Suppose a voltage across a Cr$_2$O$_3$ film should induce magnetization lying wholly in the film plane. At what tilt $\beta$ between film normal and threefold crystal axis should the film be cut?

In a single antiferromagnetic domain, symmetry leaves two bulk coefficients, $\alpha_{zz}$ along the axis and $\alpha_{xx}$ across it. A field $E$ along the normal therefore gives

$$\mu_0\mathbf M=E\,(\alpha_{xx}\sin\beta,\;0,\;\alpha_{zz}\cos\beta).$$

Projecting on the normal and demanding zero,

$$\alpha_{xx}\sin^2\beta+\alpha_{zz}\cos^2\beta=0\;\Rightarrow\;\tan^2\beta=-\frac{\alpha_{zz}}{\alpha_{xx}},$$

which needs opposite signs, as reported for Cr$_2$O$_3$ near 260 K. Inserting this tilt into $|\mathbf M|$ leaves a geometric mean:

$$\mu_0|\mathbf M|=E\sqrt{-\alpha_{xx}\alpha_{zz}}.$$

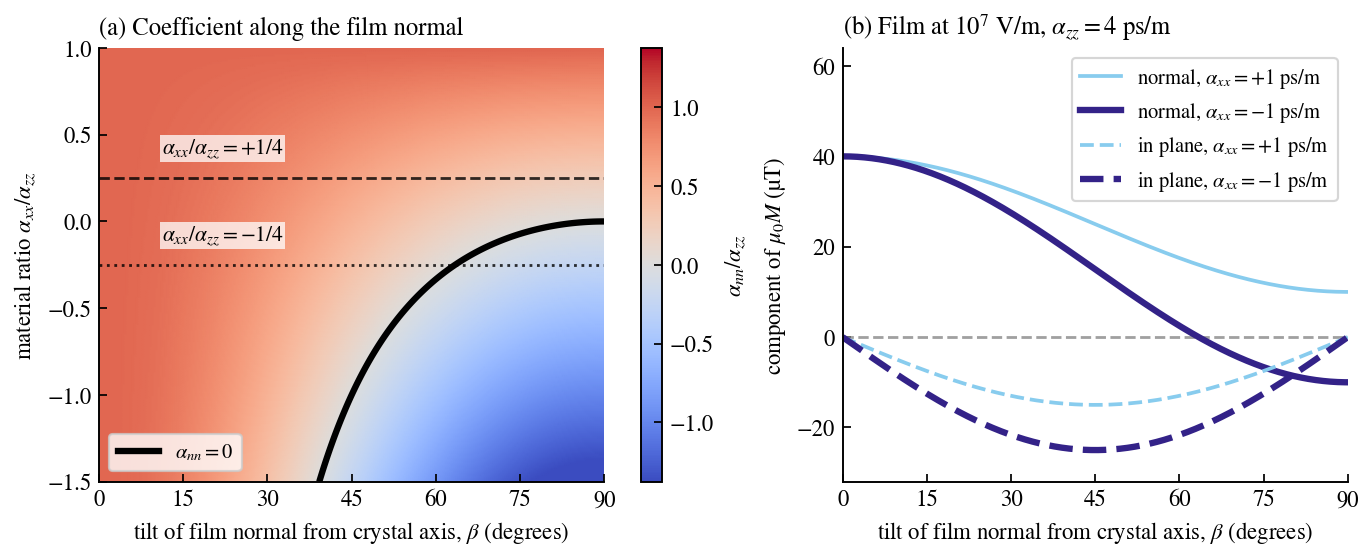

For the rough values $4$ and $-1$ ps/m at $10^7$ V/m, this predicts 20 µT. To test it, find where the solid dark curve in (b) crosses zero, then drop straight down to the dashed dark curve: its depth there is the predicted one. The crossing is the tilt to order, and the dotted line in (a) meets the black curve at the same angle.

Cutting at 45° instead would strengthen the in-plane part by a quarter, but add a normal component of about 15 µT. Once the two coefficients of your Cr$_2$O$_3$ are measured, enter (a) at their ratio and read the tilt off the black curve.